MASK ERROR FACTOR OF THREE-BEAM LINE-SPACE IMAGING
Margin comments

1. The statement being annotated.
A binary grating has pitch p and clear width w. It is lit on axis by coherent light, and the lens collects orders 0, +1 and −1. If the printed space has width c, then at fixed dose and fixed pitch

dc/dw = [1 + 2 cos(πw/p) cos(πc/p)] / [2 sin(πw/p) sin(πc/p)].

At w = c = p/2 this equals 1/2. The derivative dc/dw is the mask error factor, written M below.

2. On "width".
All mask lengths are quoted at wafer scale, that is, after division by the reduction ratio of the lens. Every clear space of the grating changes by the same dw, with its centre fixed, so each of its edges moves by dw/2. The mask line has width p − w and the printed line has width p − c. Since d(p − c)/d(p − w) = dc/dw, lines and spaces share one value of M.

3. On "printed".
The resist is modelled by a threshold: a space prints where the intensity I exceeds I_t. Intensities are in units of the intensity behind a fully clear mask, and fixed dose means fixed I_t. Write e = √I_t > 0.

4. On "orders 0 and ±1 collected".
With p at wafer scale, order m of on-axis light of vacuum wavelength λ has the transverse direction sine mλ/p on the wafer side of the lens, counted as refractive index times sine of the angle. The lens passes it if |m|λ/p is below the numerical aperture NA on that side. Take ArF immersion imaging with NA = 1.35, p = 180 nm and an assumed wavelength of 193 nm. Then λ/p = 1.07, which is below NA, and 2λ/p = 2.14, which is above it. Three beams form the image.

5. On "the fields add".
The electric field is taken parallel to the grating lines. The three field vectors are then parallel, and their amplitudes add as scalars. The mask is thin, with amplitude transmission 1 in the spaces and 0 under the lines. The lens gives the three orders equal transmission and, at best focus, equal phase.

FIRST DERIVATION: DIFFRACTION ORDERS, THEN SOLVE FOR c

6. The order amplitudes.
Put x = 0 at the centre of a space. The mask is even in x, so the sine part of each Fourier coefficient vanishes and

a_m = (1/p) ∫ cos(2πmx/p) dx, from x = −w/2 to w/2.

This gives a_0 = w/p and a_1 = a_−1 = sin(πw/p)/π. The image field is the sum of three terms:

E(x) = a_0 + a_1 exp(2πix/p) + a_−1 exp(−2πix/p) = A + B cos(2πx/p),

with A = w/p and B = (2/π) sin(πw/p). For 0 < w < p, B is positive.

7. Why an intensity threshold becomes a field threshold.
The field is real, so I = E². The condition I = I_t allows E = e and E = −e. The field falls steadily from A + B at x = 0 to A − B at x = p/2. If A − B > −e, the value −e is never reached, and one space prints per period, bounded by E(±c/2) = e. Two conditions on the pair (w, c) therefore accompany the formula:

e = A + B cos(πc/p) > 0 and e > B − A.

At w = c = p/2 the threshold is e = 1/2, so I_t = 1/4. The intensity at the line centre is (2/π − 1/2)² = 0.0187, which is below I_t.

8. Solving for the printed width.
The edge condition reads w/p + (2/π) sin(πw/p) cos(πc/p) = e. Hence

cos(πc/p) = π(e − w/p) / [2 sin(πw/p)].

For 0 < c < p this fixes c, because the cosine is monotonic on that interval.

9. The differentiation in full.
Hold e and p fixed. The left side has the derivative −(π/p) sin(πc/p) dc/dw. On the right, the quotient rule gives two terms:

−π / [2p sin(πw/p)] − (π/p) [cos(πw/p)/sin(πw/p)] · π(e − w/p)/[2 sin(πw/p)].

The last factor is cos(πc/p) by comment 8, so the threshold drops out. Dividing both sides by −(π/p) sin(πc/p) gives

dc/dw = {1/[2 sin(πw/p)] + cos(πw/p) cos(πc/p)/sin(πw/p)} / sin(πc/p).

Over the common denominator 2 sin(πw/p) sin(πc/p), this is the stated result.

10. Where the dose went.
The formula contains no I_t because the pair (w, c) already fixes it. Choosing w and c independently means choosing the dose that prints c from w. Once that dose is chosen, it is held while w varies.

SECOND DERIVATION: STRIPS OF LIGHT AT THE MASK EDGES

11. The image of a comb of narrow slits.
This route does not use the order amplitudes of the grating. Open one slit of infinitesimal width dx' in each period, at x' + jp for all integers j. Its Fourier coefficient of order m is (dx'/p) exp(−2πimx'/p), of equal magnitude in every order. The lens passes three orders, so the comb contributes the field K(x − x') dx', where

K(s) = (1/p)[1 + 2 cos(2πs/p)].

K is even and has period p. Its integral over one period is 1, in agreement with the clear-mask normalisation. By linearity, the grating image is the integral of K(x − x') over x' from −w/2 to w/2.

12. What a wider mask space does at a fixed point.
When w grows by dw, a clear strip of width dw/2 appears at each edge, at x' = w/2 and at x' = −w/2. At the printed edge x = c/2 the field changes by

(dw/2)(K₁ + K₂), with K₁ = K((c − w)/2) and K₂ = K((c + w)/2).

K₁ belongs to the near mask edge and K₂ to the far edge of the same space. The neighbouring periods are already contained in K.

13. What a moved observation point does.
Moving the observation point to the right by dx is equivalent to moving the mask to the left by dx. The space gains a strip dx at its left edge and loses one at its right edge. The field at the printed edge therefore changes by dx (K₂ − K₁). The printed edge lies at c/2, so dx = dc/2.

14. The balance.
The printed edge follows a constant field, so the two changes cancel:

(dw/2)(K₁ + K₂) + (dc/2)(K₂ − K₁) = 0,

which gives

dc/dw = (K₁ + K₂)/(K₁ − K₂).

15. Reduction to the stated form.
The sum and difference formulas of the cosine give

K₁ + K₂ = (1/p)[2 + 4 cos(πw/p) cos(πc/p)],
K₁ − K₂ = (4/p) sin(πw/p) sin(πc/p).

Their ratio, after cancelling 2/p, is the stated result.

16. Why the value is 1/2 and not 1.
At w = c = p/2 the near edge contributes K(0) = 3/p and the far edge K(p/2) = −1/p. The ratio is (3 − 1)/(3 + 1) = 1/2. The far strip sends light of opposite sign to the printed edge. It weakens the response to a mask error and at the same time steepens the image. Setting K₂ = 0 would give M = 1.

READING THE RESULT

17. Three useful cuts.
Write θ = πw/p. Substitution into the result gives

for c = w: M = 3/(2 sin²θ) − 1;
for c = p/2: M = 1/(2 sin θ);
for c = p − w: M = 1 − 1/(2 sin²θ).

For p = 180 nm the three cuts give, in that order:

w = 100 nm: 0.547, 0.508, 0.484
w = 110 nm: 0.699, 0.532, 0.434
w = 120 nm: 1, 0.577, 0.333

In each row c = w is the largest printed width, and it has the lowest threshold e. Both conditions of comment 7 hold there, and so they hold for the whole row.

18. The value 1/2 is a saddle, not a minimum.
Replacing (w, c) by (p − w, p − c) reverses both cosines and leaves M unchanged. The first derivatives of M therefore vanish at the centre w = c = p/2. Along c = w, M rises from 1/2, since sin²θ falls below 1. Along c = p − w it drops for the same reason.

19. A mask error can cancel to first order.
On the cut c = p − w, M vanishes where sin²θ = 1/2. Take w = 3p/4 and c = p/4. The threshold field is e = 3/4 + 1/π, so I_t = 1.14, above the clear-field intensity of 1. The image there has A > B, so its field is positive everywhere and one space prints per period. In the language of comment 14, the two strips send equal and opposite fields to the printed edge.

How does the mask error factor change along the three cuts of comment 17 as the mask space departs from half the pitch? The plot shows M against w at fixed p = 180 nm, with the dose chosen at each point to print the c of the cut. The curves meet at M = 1/2 for w = p/2, a minimum for c = w and c = p/2 but a maximum for c = p − w, and the last curve crosses zero at w = 135 nm.

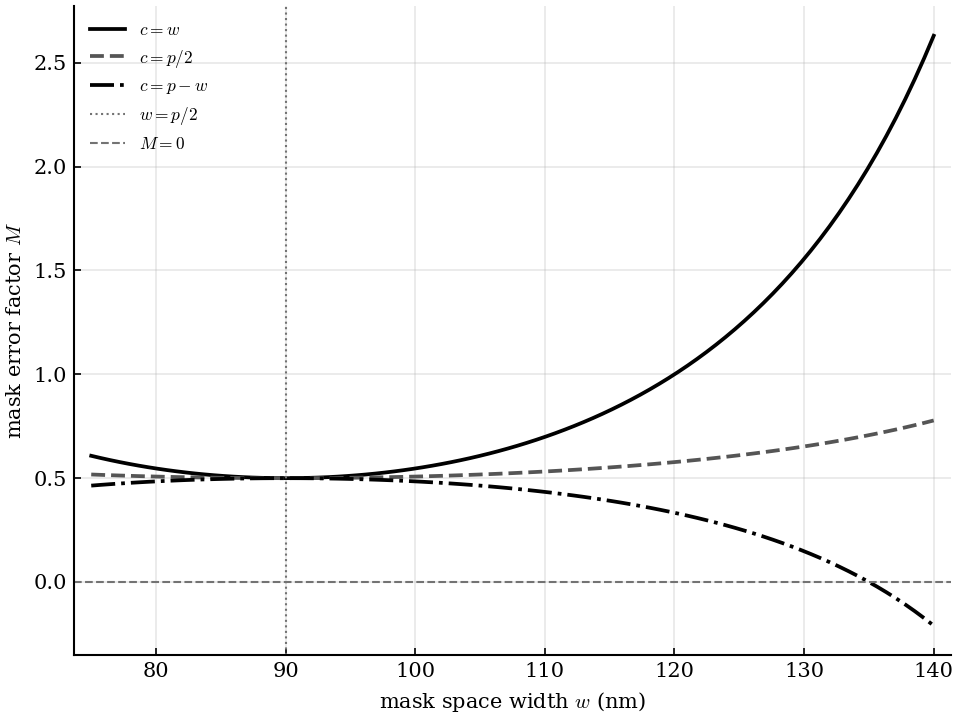

20. From the slope to a finite error.
Start at w = c = p/2, hold I_t = 1/4, and widen the mask space by δ. Let the printed space widen by γ. The equation of comment 8 becomes

sin(πγ/p) = (πδ/p) / [2 cos(πδ/p)].

Expansion in δ gives γ = δ/2 + (13π²/48) δ³/p² + terms of fifth order. There is no quadratic term, because the equation is odd in δ and γ.

As an example, let the physical mask space be too wide by 16 nm, with an assumed reduction ratio of 4. Then δ = 4 nm. The slope predicts γ = 2.0000 nm, and the full equation gives γ = 2.0053 nm.

WHAT EACH ROUTE ASSUMES

21. Shared premises.
Both routes use a thin mask, coherent on-axis light, parallel field vectors, a fixed threshold, and equal transmission and phase for the three collected orders. Both require 0 < w < p, 0 < c < p and the two conditions of comment 7.

22. What the first route needs in addition.
It needs the Fourier coefficients of the grating itself. It also uses the single-cosine form of the image, which makes the edge condition of comment 8 linear in cos(πc/p). In return it gives c for a finite change of w, as comment 20 uses.

23. What the second route does without.
The second route needs neither the value of the threshold nor a single-cosine image. The ratio (K₁ + K₂)/(K₁ − K₂) holds for any real, even, periodic K with K₁ ≠ K₂, provided the printed edge remains a contour of constant field.

24. The missing second order matters.
At w = p/2 the amplitude a_2 = sin(2πw/p)/(2π) is zero. It is tempting to conclude that collecting orders ±2 changes nothing. The image at w = p/2 is indeed unchanged, but its response to dw is not. With five orders,

K(s) = (1/p)[1 + 2 cos(2πs/p) + 2 cos(4πs/p)],

so K(0) = 5/p and K(p/2) = 1/p. The mask error factor becomes (5 + 1)/(5 − 1) = 3/2. A mask error creates second-order light in proportion to dw. For the wavelength and aperture of comment 4, the second orders enter when p exceeds 2λ/NA = 286 nm.

25. The opaque lines may leak.
Let the lines transmit a real amplitude τ < 1 instead of 0. Each strip in comments 12 and 13 then changes the transmission by 1 − τ. This factor multiplies both terms of the balance and cancels, so M keeps its form for given w and c. The condition for a single printed space does change. At w = c = p/2 the edge field is (1 + τ)/2, and the field at the line centre is (1 + τ)/2 − 2(1 − τ)/π. For −1 < τ < 0, the line centre stays below threshold if

τ > −(π − 2)/(π + 2).

For lines of reversed phase this limits the intensity transmission τ² to less than 4.93 percent.

26. Unequal transmission of the orders.
Let the lens multiply both first-order amplitudes by a real factor t > 0 relative to order 0. Then B becomes tB, and differentiating the edge condition gives

M = [1 + 2t cos(πw/p) cos(πc/p)] / [2t sin(πw/p) sin(πc/p)].

At w = c = p/2 this is 1/(2t). A weaker pair of first orders raises the mask error factor there.

27. Unequal phase: defocus.
Let the first orders carry a common phase φ relative to order 0. The field is now complex, and a contour of constant intensity is no longer a contour of constant field. The intensity at x = c/2 is

I = A² + 2AB cos φ cos(πc/p) + B² cos²(πc/p).

At w = c = p/2 we have A = 1/2, B = 2/π and cos(πc/p) = 0. The derivatives there are ∂I/∂w = 1/p and ∂I/∂c = −(2/p) cos φ. Constant intensity therefore gives

M = 1/(2 cos φ).

The second solution of I = 1/4 is cos(πc/p) = −(π/2) cos φ. It lies outside the range of the cosine if cos φ > 2/π, and then one space prints per period.

28. The defocus phase in numbers.
In a liquid of index n, a displacement z along the axis gives the magnitude

φ = (2πz/λ)[n − √(n² − (λ/p)²)].

For an assumed index of 1.44 and z = 40 nm, φ = 0.623 rad and M = 0.616. The sign of z does not matter, because M depends on cos φ.